Dear colleague,

Let a SiF₂ group on a silicon surface exposed to XeF₂ either desorb, with rate constant kd, or be fluorinated irreversibly towards SiF₄, with rate constant kf. In sustained etching the fraction p of the removed Si atoms that leave as SiF₂, and the number ν of F atoms consumed per removed Si atom, are then

  p = kd/(kd + kf),   ν = 4 − 2p.   (1)

I shall derive (1) for you twice, first from the balance of the surface populations and then from the random history of a single atom. After that I set out what each route assumes and work through a model surface at 300 K.

The surface and the bookkeeping

The model surface has a constant number N of sites per unit area. Each site holds one Si atom carrying j = 0, 1, 2 or 3 fluorine atoms, and I call this state j. Five steps are allowed:

  Si + F → SiF, with rate constant k₀
  SiF + F → SiF₂, with rate constant k₁
  SiF₂ → SiF₂(gas), with rate constant kd
  SiF₂ + F → SiF₃, with rate constant kf
  SiF₃ + F → SiF₄(gas), with rate constant k₃

Each rate constant is a probability per unit time for one site in the starting state of that step. Until I say otherwise, all five are positive, constant in time and the same at every site. The XeF₂ is the source of the F atoms, which the model attaches one at a time, and the xenon returns to the gas. The fluorine supply is contained in k₀, k₁, kf and k₃, so these four depend on the gas pressure.

No step runs backwards, and no further step takes silicon or fluorine from the surface. A departing Si atom uncovers a bare one, which puts the site back in state 0. Products are counted as they leave the surface, and they do not return. An F atom counts as consumed when it forms a bond to silicon, so fluorine that arrives and leaves without bonding is no part of ν.

First derivation: the balance of populations

Let θ₀, θ₁, θ₂ and θ₃ be the fractions of sites in the four states. Each gains from the steps that lead into its state and loses by the steps that lead out:

  dθ₀/dt = kd θ₂ + k₃θ₃ − k₀θ₀
  dθ₁/dt = k₀θ₀ − k₁θ₁
  dθ₂/dt = k₁θ₁ − (kd + kf)θ₂
  dθ₃/dt = kf θ₂ − k₃θ₃.   (2)

The right-hand sides add up to zero, so the sum of the fractions stays equal to 1. Each loss term is proportional to the fraction it drains, so none of the fractions becomes negative.

Per unit area and time, let J₂ and J₄ be the numbers of SiF₂ and SiF₄ molecules that leave, and U the number of F atoms consumed. Each of the four fluorination steps takes one F atom, so

  J₂ = N kd θ₂,   J₄ = N k₃θ₃,
  U = N(k₀θ₀ + k₁θ₁ + kf θ₂ + k₃θ₃).   (3)

The silicon removal flux is J = J₂ + J₄. The fluorine stored on unit area is Q = N(θ₁ + 2θ₂ + 3θ₃). Adding the second line of (2), twice the third and three times the fourth gives

  dQ/dt = N(k₀θ₀ + k₁θ₁ + kf θ₂ − 2kd θ₂ − 3k₃θ₃),

and comparison with (3) turns this into

  dQ/dt = U − 2J₂ − 4J₄.   (4)

This is the conservation of fluorine: what is consumed either stays on the surface or leaves in one of the two products.

Now set the time derivatives to zero. The second and third lines of (2) say that k₀θ₀, k₁θ₁ and (kd + kf)θ₂ have a common value, which I call r. The fourth says that k₃θ₃ = kf θ₂. The first is then satisfied as well, because kd θ₂ + k₃θ₃ = (kd + kf)θ₂ = r. The steady populations are therefore

  θ₀ = r/k₀,   θ₁ = r/k₁,   θ₂ = r/(kd + kf),
  θ₃ = r kf/[k₃(kd + kf)],   (5)

and the condition that they add up to 1 fixes r:

  1/r = 1/k₀ + 1/k₁ + 1/(kd + kf) + kf/[k₃(kd + kf)].   (6)

Inserting (5) in (3) gives J₂ = N r kd/(kd + kf) and J₄ = N r kf/(kd + kf). Their sum is J = N r, so the SiF₂ fraction is

  p = J₂/J = kd/(kd + kf).

With dQ/dt = 0, equation (4) gives U = 2J₂ + 4J₄, and hence

  ν = U/J = 2p + 4(1 − p) = 4 − 2p.

This establishes (1) in the steady state.

The same balance tells you what a run of finite length yields, whatever the surface it starts from. Let M₂, M₄ and A be the time integrals of J₂, J₄ and U over the run. Put M = M₂ + M₄, and let L = M/N be the number of atomic layers removed. Write Δ for the final value of a quantity minus its initial value, and keep p as the abbreviation for kd/(kd + kf). The definition of J₂ and the last line of (2) integrate to

  M₂ = N kd ∫θ₂ dt,   M₄ + NΔθ₃ = N kf ∫θ₂ dt.

Their sum is M + NΔθ₃ = N(kd + kf)∫θ₂ dt. Eliminating the integral leaves M₂ = p(M + NΔθ₃), or

  M₂/M = p + pΔθ₃/L.   (7)

Equation (4) integrates to A = 2M₂ + 4M₄ + ΔQ = 4M − 2M₂ + ΔQ. With (7) and the definition of Q this becomes

  A/M = 4 − 2p + [Δθ₁ + 2Δθ₂ + (3 − 2p)Δθ₃]/L.   (8)

The fraction θ₃ lies between 0 and 1. The combination θ₁ + 2θ₂ + (3 − 2p)θ₃ is a weighted mean of the numbers 0, 1, 2 and 3 − 2p, so it lies between 0 and 3. The changes of these two quantities are bounded accordingly, and

  |M₂/M − p| ≤ p/L,   |A/M − (4 − 2p)| ≤ 3/L.   (9)

Your integrated signals thus approach (1), with a difference that is bounded by a constant divided by the number of layers you remove.

Second derivation: the history of one atom

Here I use neither the populations nor the balance (4). I follow one Si atom from the moment it is uncovered until it leaves, and I count the bonds it forms. The histories of different atoms are taken to be statistically independent.

Consider first a step that has a constant probability k per unit time. The probability S(a) that it has not yet happened after a wait a falls by the fraction k·da in each interval da. Hence S(a) = exp(−ka). The waiting time has the probability density k exp(−ka) and the mean 1/k, and it is finite with probability one.

A bare atom has one step open to it, and so has SiF. The atom therefore reaches the state SiF₂ with probability one, and it has consumed two F atoms when it gets there.

At that moment two clocks start, one for desorption and one for fluorination. I take their waiting times to be independent, and the clock that runs out first decides the step. Let w(a) be the probability density of the desorption time, and Sf(a) the probability that the fluorination time exceeds a. The atom leaves as SiF₂ between a and a + da if the desorption clock runs out in that interval while the other is still running. By independence this has the probability w(a)Sf(a)·da. Different values of a are mutually exclusive, so the probability of leaving as SiF₂ is

  p = ∫ w(a) Sf(a) da, taken from a = 0 to ∞.   (10)

With w(a) = kd exp(−kd a) and Sf(a) = exp(−kf a) the integrand is kd exp[−(kd + kf)a], and

  p = kd/(kd + kf).

With the remaining probability 1 − p the atom becomes SiF₃. It cannot go back, and the one step open to it happens with probability one, so it leaves as SiF₄. On this branch it consumes two further F atoms.

The number X of F atoms that our atom consumes is thus a random variable, equal to 2 with probability p and to 4 with probability 1 − p. Its mean and variance are

  ⟨X⟩ = 2 + 2(1 − p) = 4 − 2p,
  ⟨X²⟩ − ⟨X⟩² = 4p + 16(1 − p) − (4 − 2p)² = 4p(1 − p).   (11)

To pass from one atom to a measured ratio, choose n atoms before their fates are known and follow each until it leaves. The number that leave as SiF₂ has the binomial distribution, with mean np and variance np(1 − p). The SiF₂ fraction of this group has the mean p, and its fluorine consumption per atom has the mean 4 − 2p. The two standard deviations are

  δp = √[p(1 − p)/n],   δν = 2√[p(1 − p)/n].   (12)

In sustained etching each site gives up one atom after another, and their histories form an independent, identically distributed sequence. The strong law of large numbers applies to such a sequence when the mean is finite. It says here that, with probability one, the SiF₂ fraction of the first n atoms tends to p and their consumption per atom tends to ⟨X⟩. The atom still on the site holds at most three F atoms, and their contribution to the consumption per removed atom is at most 3/n, which tends to zero. The long-run ratios at every site, and therefore those of the surface, are given by (1).

The history also gives the etch rate. The atom spends the mean times 1/k₀ and 1/k₁ in states 0 and 1. It stays in state 2 longer than a if both clocks are still running, which has the probability exp[−(kd + kf)a]. The integral of this over a is the mean stay, 1/(kd + kf). With probability 1 − p the atom spends a further mean time 1/k₃ in state 3. The mean time from uncovering to departure is

  τ = 1/k₀ + 1/k₁ + 1/(kd + kf) + (1 − p)/k₃.   (13)

By the same law of large numbers, the time a site needs for n atoms, divided by n, tends to τ. The long-run removal flux is thus J = N/τ. Since 1 − p = kf/(kd + kf), the right-hand sides of (13) and (6) are equal, and the two routes agree on the flux as well as on (1).

What the first route assumes

The first route works with mean populations. It needs no premise about the independence of different sites, and it gives no counterpart to the scatter (12). Its central premise is that both channels drain one and the same population θ₂ in first order. To reach (1) it also needs either a steady state or a run long enough for the bounds (9) to meet your tolerance.

It does not need k₀, k₁ and k₃ to be constant. Equations (7) and (8) were obtained from the fluorine balance and from the last line of (2), and these three rate constants entered through the integrated fluxes. Both equations therefore survive if the three depend on time or on coverage.

If kd and kf vary as well, as they may when you pulse the gas, define p(t) = kd/(kd + kf) at each instant and let g(t) = (kd + kf)θ₂. The same integrations give M₂ = N∫p(t)g(t) dt and M + NΔθ₃ = N∫g(t) dt. Equations (7) and (8) then hold with p replaced by

  ⟨p⟩ = ∫p(t)g(t) dt / ∫g(t) dt.

You measure an average of p(t), weighted by the rate at which sites leave state 2. It reduces to (1) if the ratio kf/kd stays fixed during the run.

Irreversibility enters through the last line of (2). To see what it contributes, let SiF₃ fall back to SiF₂ with a rate constant kb, and subtract the released F atom from the consumption. The steady condition for state 3 becomes kf θ₂ = (k₃ + kb)θ₃. Then J₄ = N kf θ₂ k₃/(k₃ + kb), while J₂ = N kd θ₂ as before, and the SiF₂ fraction is

  p′ = kd/[kd + kf k₃/(k₃ + kb)].

For positive kb this exceeds kd/(kd + kf), and it depends on k₃. The backward step lowers dQ/dt and the net consumption U by the same amount N kb θ₃, so (4) keeps its form and ν = 4 − 2p′.

What the second route assumes

The second route needs no steady populations. It needs the histories to be independent and identically distributed, which I used for the binomial distribution and for the law of large numbers. The waiting times in states 0, 1 and 3 may have any distribution with a finite mean. They do not enter (10) or (11), and in (13) their means take the places of 1/k₀, 1/k₁ and 1/k₃. Irreversibility enters in the statement that an atom which has become SiF₃ leaves as SiF₄.

In state 2 the route assumes two independent clocks without memory, that is, with exponential distributions. Their mean times alone do not fix p. Keep the desorption clock as it is, but let fluorination happen after a fixed delay 1/kf, so that its mean time is unchanged. Then Sf(a) is 1 before that delay and 0 after it, and (10) gives

  p = 1 − exp(−kd/kf).

For kd = kf this is 0.632, whereas (1) gives 1/2.

The route also assumes that all atoms have the same pair of rate constants. Let each newly uncovered atom belong instead, independently and with equal probability, to one of two kinds. Both have the same kd, but kf = kd/4 for one kind and kf = 4kd for the other. Their probabilities of leaving as SiF₂ are 4/5 and 1/5, so the product fraction is 1/2. Inserting the mean value kf = 17kd/8 in (1) would give 8/25. On such a surface you must average the branching probabilities over the removed atoms. In both of these examples X still takes the values 2 and 4, so ν = 4 − 2p holds with the actual SiF₂ fraction.

What the routes share

The two halves of (1) thus rest on different premises. The formula for p is a statement about kinetics. The formula for ν is a statement about composition: it requires that SiF₂ and SiF₄ carry away all the removed silicon and, in the long run, all the consumed fluorine. If a fraction q of the silicon left as SiF₃, the count would be 2p + 3q + 4(1 − p − q) = 4 − 2p − q. By measuring p and ν separately you can therefore test the two-product premise without knowing a rate constant.

To convert F atoms into XeF₂ molecules, one more premise is needed. If every molecule that decomposes gives both its F atoms to silicon, then ν/2 = 2 − p molecules are spent per Si atom, and the net reaction is

  Si + (2 − p) XeF₂ → p SiF₂ + (1 − p) SiF₄ + (2 − p) Xe.

Each Si atom then costs between one and two molecules. If instead a fraction f of the fluorine from the decomposed molecules bonds to silicon, the cost is (2 − p)/f molecules. I take f = 1 below.

A model surface at 300 K

Let the XeF₂ at the surface be an ideal gas with a Maxwellian velocity distribution, at pressure P and temperature T = 300 K, with molecular mass m = 169.3 amu. With kB for Boltzmann's constant, the Hertz–Knudsen formula gives the incident flux of molecules,

  Φ = P/√(2π m kB T).

I assume that the fluorination rates are proportional to this flux, k₀ = k₁ = k₃ = σΦ and kf = σf Φ, and that kd does not depend on pressure. The assumed parameters are σ = 10⁻¹⁶ cm², σf = 10⁻¹⁷ cm², kd = 100 s⁻¹, N = 10¹⁵ cm⁻² and a density of Si atoms in the solid ρ = 5 × 10²² cm⁻³. All the numbers that follow belong to this model and are not measured properties of silicon. Since σf is smaller than σ, equation (3) gives U ≤ NσΦ. The surface therefore consumes at most the fraction Nσ/2 = 0.050 of the 2Φ fluorine atoms that arrive, so the assumed rates do not exceed the supply.

The two channels are equally fast at the pressure

  P½ = kd √(2π m kB T)/σf = 8.55 Pa.

Then kf/kd = P/P½, and (1) becomes

  p = P½/(P½ + P),   ν = (2P½ + 4P)/(P½ + P).   (14)

The product ratio J₄/J₂ = P/P½ is a straight line through the origin when plotted against pressure. Its slope gives you the ratio σf/kd, but not the two parameters separately. Equation (13) becomes

  τ = 2/(σΦ) + (1 + σf/σ)/(kd + σf Φ),   (15)

and the surface recedes at the speed v = J/ρ = N/(ρτ). At three pressures, (14) and (15) give:

  P = 1 Pa: p = 0.895, ν = 2.21, 1.10 XeF₂ per Si, v = 7.42 nm/s
  P = 10 Pa: p = 0.461, ν = 3.08, 1.54 XeF₂ per Si, v = 29.5 nm/s
  P = 100 Pa: p = 0.0788, ν = 3.84, 1.92 XeF₂ per Si, v = 193 nm/s

Both terms of (15) fall as Φ rises, while ν in (14) rises from 2 towards 4. In this model, raising the pressure makes the etch faster and makes each removed atom cost more fluorine.

The plot below shows ν and the two product fractions p and 1 − p from (14) on a logarithmic pressure axis, at T = 300 K with kd = 100 s⁻¹ and σf = 10⁻¹⁷ cm² held fixed. Well below P½ = 8.55 Pa nearly all the silicon leaves as SiF₂ and ν is close to 2, while well above it SiF₄ takes over and ν approaches 4. You can see the two fractions cross at P½, where each is 1/2 and ν = 3.

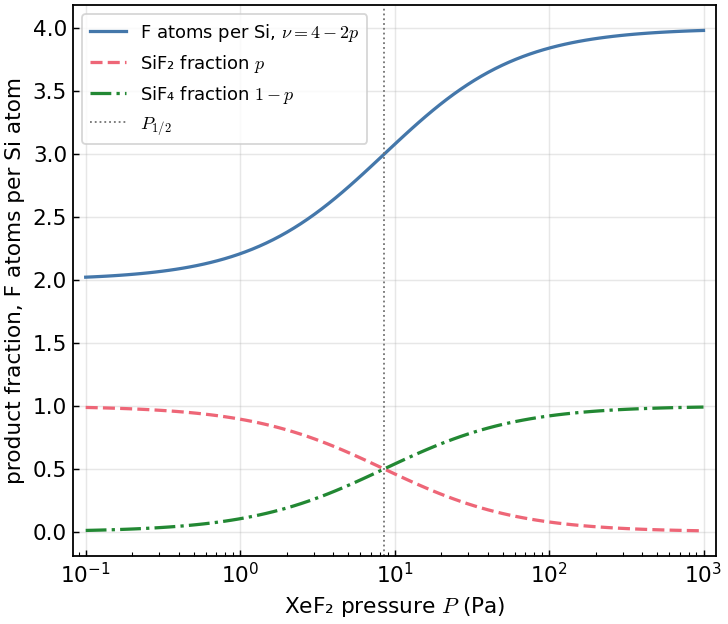

For a short run, start from a bare surface, θ₀ = 1, and etch for 0.05 s at 10 Pa. Solving the linear equations (2) together with the integrated fluxes gives L = 7.13 layers, M₂/M = 0.465 and A/M = 3.31. The steady values are 0.461 and 3.08. The differences are the storage terms in (7) and (8), and both are positive because the surface began without fluorine.

At the same pressure, the scatter (12) for a group of 10⁶ atoms is δν = 0.0010. The storage term is governed by depth: by (9), the ratio A/M lies within 0.01 of 4 − 2p, whatever the initial coverage, once you have removed 300 layers, which is 60 nm of the model solid.

With kind regards.